# Equal steps in pressure

Static energies for a model fcc crystal, no particular material. Only $B$, the strength (in hartree) of the many-body attraction, differs between the curves. Pressure is $P=-dE/dV$, so I compared the slope at each black dot with the grey key. Every dot finds a nearly parallel line, and no line is used twice.

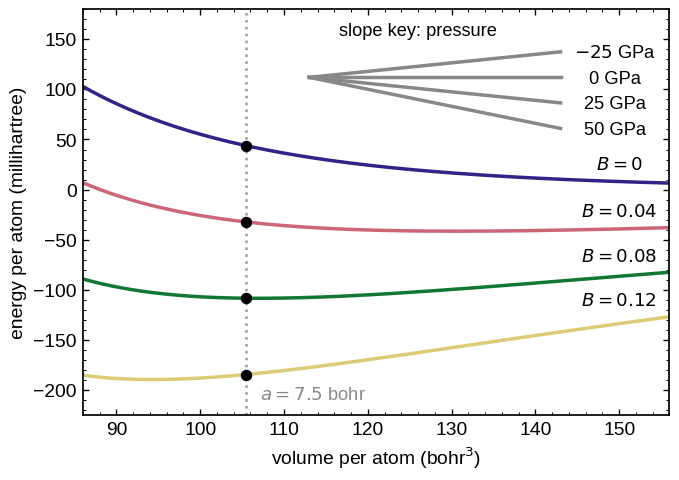

## Why evenly spaced?

The attraction enters as $-B\sqrt{\rho}$, where $\rho$ sums the neighbours' contributions and depends only on volume here. At fixed volume, energy is therefore linear in $B$, and so is pressure:

$$P(B)=P(0)+B\,\frac{d\sqrt{\rho}}{dV}.$$

Since $\rho$ falls on expansion, each increase in $B$ lowers $P$ by the same amount per unit of $B$.

## Test from the gaps

The gap between the top and bottom curves is $0.12\sqrt{\rho}$. I read about 275 millihartree at 90 bohr³ and 195 at 120, so it shrinks by

$$\frac{80}{30}\approx2.7\ \text{millihartree/bohr}^3\approx78\ \text{GPa}.$$

Three steps share this: 26 GPa each, close to the key's spacing.

So $B=0.10$ needs no new curve: at the dotted line, its pressure lies halfway between those at the green and yellow dots. Match those two slopes to the key and take the mean, sign included: is this crystal squeezed or stretched?